# Phase shifts from the residual resistivity of a dilute alloy near the s-wave unitarity limit

**Question**

I have four lines of a model monovalent wiring metal. They differ in the content $x$ of a substitutional, nonmagnetic impurity that carries one valence electron more than the host, so $\Delta Z=1$. All were measured at the same low temperature. The numbers are made for this exercise and rounded as data are.

| Impurity content (at.%) | Resistivity (nΩ m) |
|---|---|
| 0 | 4.1 |
| 0.5 | 21.0 |
| 1.0 | 38.6 |
| 1.5 | 55.3 |

- Each resistivity has an independent standard uncertainty of 0.3 nΩ m.
- The composition scale has a common relative uncertainty of 1 %.
- The Hall coefficient of the undoped line has the magnitude 7.4 × 10⁻¹¹ m³/C, with a relative uncertainty of 3 %.

If the impurity scatters s waves alone, the Friedel sum rule gives $\delta_0=\pi/2$, the unitarity limit. Do these data allow that? If p waves take part as well, what are $\delta_0$ and $\delta_1$ at the Fermi energy, and how do the errors in the data carry through to them?

---

**Answer**

The sum rule removes one of the two unknown phase shifts, and the slope of resistivity against composition fixes the other. Pure s-wave scattering misses the data by 6.9 standard deviations. With p waves included, the result is

- $\delta_1=$ 0.0865 ± 0.0066 rad
- $\delta_0=$ 1.311 ± 0.020 rad

The two errors are completely anticorrelated. Here is the derivation.

## Premises

1. The conduction electrons form a degenerate free-electron gas with one electron per host atom.
2. Impurities scatter independently and elastically through a spherical potential, and $\delta_l=0$ for $l\ge2$.
3. The other scattering adds a resistivity that does not depend on $x$, and the impurity part is linear in $x$.
4. The extra ionic charge is fully screened, with no correction for a change of volume.
5. The screened potential is nowhere repulsive, $V(r)\le0$.

Phase shifts are in radians. Each is followed continuously from zero as the potential is switched on at fixed energy. The elementary charge is $e>0$.

## From phase shifts to resistivity

For s and p waves the scattering amplitude at the Fermi wave number $k_F$ is

$$f(\theta)=\frac1{k_F}\left[e^{i\delta_0}\sin\delta_0+3e^{i\delta_1}\sin\delta_1\cos\theta\right].$$

Its squared modulus is

$$k_F^2|f|^2=\sin^2\delta_0+6\sin\delta_0\sin\delta_1\cos(\delta_0-\delta_1)\cos\theta+9\sin^2\delta_1\cos^2\theta .$$

Momentum loss weights each angle by $1-\cos\theta$. Integrating over the sphere gives

$$\sigma_{tr}=\frac{4\pi}{k_F^2}\left[\sin^2\delta_0+3\sin^2\delta_1-2\sin\delta_0\sin\delta_1\cos(\delta_0-\delta_1)\right].$$

Since $\sin^2(a-b)=\sin^2a+\sin^2b-2\sin a\sin b\cos(a-b)$, this becomes

$$\sigma_{tr}=\frac{4\pi}{k_F^2}S,\qquad S=\sin^2(\delta_0-\delta_1)+2\sin^2\delta_1 .$$

These are the two surviving terms of the general sum $\sum_l(l+1)\sin^2(\delta_l-\delta_{l+1})$.

The relaxation rate is $1/\tau=n_iv_F\sigma_{tr}$, where $n_i$ is the impurity density. With $\Delta\rho=m/(ne^2\tau)$ and $mv_F=\hbar k_F$,

$$\Delta\rho=\frac{4\pi\hbar n_i}{ne^2k_F}\,S .$$

In a monovalent host $n_i=xn$ to first order in $x$. The slope $B=d\rho/dx$ is therefore

$$B=B_uS,\qquad B_u=\frac{4\pi\hbar}{e^2k_F}.$$

Here $B_u$ is the slope for $\delta_0=\pi/2$, $\delta_1=0$.

## What the sum rule leaves free

The Friedel sum rule, with both spins counted, reads

$$\Delta Z=\frac2\pi\sum_l(2l+1)\delta_l(E_F).$$

For $\Delta Z=1$ it gives $\delta_0=\pi/2-3\delta_1$, so $\delta_0-\delta_1=\pi/2-4\delta_1$ and

$$S(\delta_1)=\cos^2 4\delta_1+2\sin^2\delta_1 .$$

**The sign of $\delta_1$.** This function is even. The replacement $\delta_1\to-\delta_1$, $\delta_0\to\pi-\delta_0$ respects the sum rule and turns $f$ into $-f^*$. Thus $|f|^2$ stays the same at every angle, and no elastic cross section at $E_F$ can tell the two solutions apart.

Premise 5 decides. If the potential is scaled as $\lambda V$ and the radial function $u_l$ has unit amplitude at large $r$, then

$$\frac{d\delta_l}{d\lambda}=-\frac{2m}{\hbar^2k_F}\int_0^\infty V u_l^2\,dr\ge0 .$$

Hence $\delta_0\ge0$ and $\delta_1\ge0$, which confines $\delta_1$ to $0\le\delta_1\le\pi/6$.

**Uniqueness.** The derivative is

$$S'(\delta_1)=2\sin2\delta_1\,(1-8\cos2\delta_1\cos4\delta_1).$$

Between 0 and $\pi/8$ the product of cosines falls from 1 to 0, so the bracket changes sign once. From $\pi/8$ to $\pi/6$ it stays positive. Thus $S$ starts at 1, falls to one minimum and rises to $S(\pi/6)=3/4$. A value between 3/4 and 1 belongs to one $\delta_1$ in the allowed interval.

## Reducing the data

The contents are equally spaced by $h=$ 0.5 at.%. For equal errors $\sigma_\rho$, the least-squares slope with a free intercept and its error are

$$B=\frac{3(\rho_3-\rho_0)+\rho_2-\rho_1}{10h},\qquad \sigma_B=\frac{\sigma_\rho}{\sqrt5\,h}.$$

The added resistivity is 34.24 ± 0.27 nΩ m per at.%, before the composition-scale error is included. The intercept is 4.07 nΩ m and drops out of the rest.

For one isotropic band $|R_H|=1/(ne)$, so

$$k_F=\left(\frac{3\pi^2}{e|R_H|}\right)^{1/3}.$$

The Hall datum gives $n=$ 8.43 × 10²⁸ m⁻³ and $k_F=$ 13.6 nm⁻¹. The s-wave unitarity limit for 1.0 at.% is then 38.05 nΩ m, and

$$S=\frac{B}{B_u}=\frac{e^2B}{4\pi\hbar}\left(\frac{3\pi^2}{e|R_H|}\right)^{1/3}$$

has the value 0.900. It lies between 3/4 and 1, so the solution is unique. Solving $\cos^24\delta_1+2\sin^2\delta_1=S$ gives $\delta_1=$ 0.0865 rad, and the sum rule then gives $\delta_0=$ 1.311 rad.

Which $\delta_1$ in the allowed interval reproduces the measured $S$? The plot shows $S(\delta_1)$ from 0 to $\pi/6$, with $\Delta Z=1$ held fixed and horizontal lines at the measured value and at 3/4. The measured line cuts the curve only once, on the falling branch at $\delta_1=$ 0.0865 rad, whereas a value just below 3/4 would be met twice.

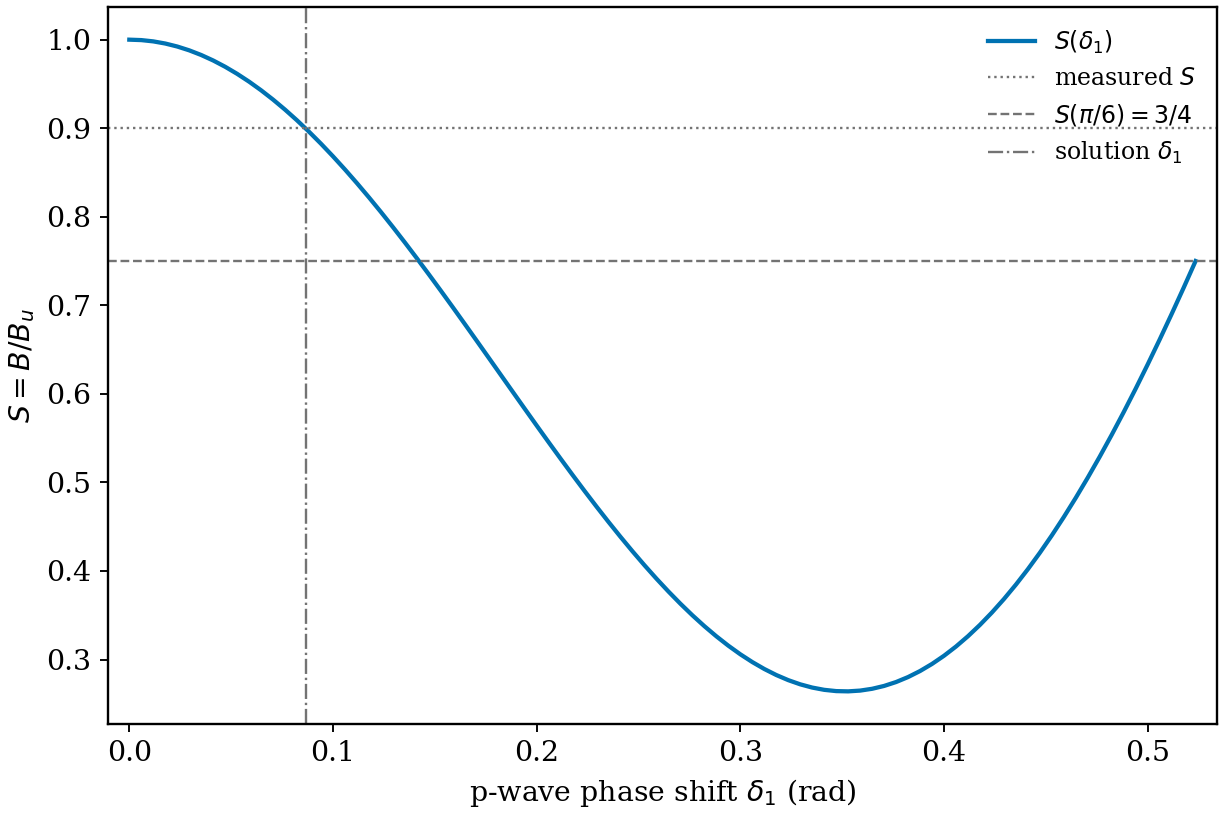

## Carrying the errors through

**Step 1: from data to $S$.** Let $u_x$ and $u_R$ be the relative uncertainties of the composition scale and the Hall coefficient. A common scale error in $x$ enters $B$ inversely. The Hall coefficient enters $S$ with the power $-1/3$. For independent errors, to first order,

$$\left(\frac{\sigma_S}{S}\right)^2=\left(\frac{\sigma_B}{B}\right)^2+u_x^2+\left(\frac{u_R}{3}\right)^2 .$$

**Step 2: from $S$ to the phase shifts.** To first order,

$$\sigma_{\delta_1}=\frac{\sigma_S}{|S'(\delta_1)|},\qquad |S'(\delta_1)|=4\sin8\delta_1-2\sin2\delta_1,$$

where the last expression holds on the falling branch that contains the solution.

| Source | Relative error of $S$ (%) | Error of $\delta_1$ (rad) |
|---|---|---|
| Resistivity readings | 0.78 | 0.0032 |
| Composition scale | 1.0 | 0.0041 |
| Hall coefficient | 1.0 | 0.0041 |
| Combined | 1.6 | 0.0066 |

The combined error of $S$ is 0.015. The relative error of $\delta_1$ is 7.6 %, which is 4.7 times the relative error of $S$.

The expansion about the unitarity limit explains this amplification:

$$S=1-9\delta_1^2+3\delta_1^2-8\delta_1^2+O(\delta_1^4)=1-14\delta_1^2+O(\delta_1^4).$$

The quadratic terms follow the order of the bracket in $\sigma_{tr}$. The p channel adds $3\delta_1^2$ by itself, but the sum rule lowers the s-channel term by $9\delta_1^2$ and the interference takes away $8\delta_1^2$. A small p-wave admixture therefore lowers the resistivity. At leading order

$$\delta_1\simeq\sqrt{\frac{1-S}{14}},\qquad \frac{\sigma_{\delta_1}}{\delta_1}\simeq\frac{\sigma_S}{2(1-S)} .$$

It is the distance from the limit, $1-S$, that has to be resolved.

**Check of the linear step.** Solving again with $S+\sigma_S$ and $S-\sigma_S$ gives $\delta_1=$ 0.0797 and 0.0929 rad. Half the difference agrees with $\sigma_{\delta_1}$ to within one per cent.

At the limit itself $S'=0$ and linear propagation fails. Had the data given $S=1$ with the same $\sigma_S$, the lower end $1-\sigma_S$ would have corresponded to $\delta_1\simeq\sqrt{\sigma_S/14}=$ 0.032 rad. In that case the bound on $\delta_1$ shrinks as the square root of the data error.

**Step 3: correlation.** Because $\delta_0=\pi/2-3\delta_1$, the errors obey $\sigma_{\delta_0}=3\sigma_{\delta_1}$ with correlation coefficient $-1$. The screening electrons divide into

- s channel: $N_s=2\delta_0/\pi=$ 0.835 ± 0.013
- p channel: $N_p=6\delta_1/\pi=$ 0.165 ± 0.013

The errors cancel in the sum, which stays at 1.

## How much rests on $\Delta Z=1$

The valence difference entered without an error. For a general $\Delta Z$,

$$S=\sin^2\!\left(\frac{\pi\Delta Z}{2}-4\delta_1\right)+2\sin^2\delta_1 .$$

Holding $S$ fixed and differentiating at $\Delta Z=1$ gives

$$\frac{d\delta_1}{d\Delta Z}=\frac{(\pi/2)\sin8\delta_1}{4\sin8\delta_1-2\sin2\delta_1},$$

which is 0.454 rad per unit charge here. A shift of 0.015 in the screened charge would move $\delta_1$ by as much as its whole data error. The quoted uncertainties are therefore conditional on premise 4.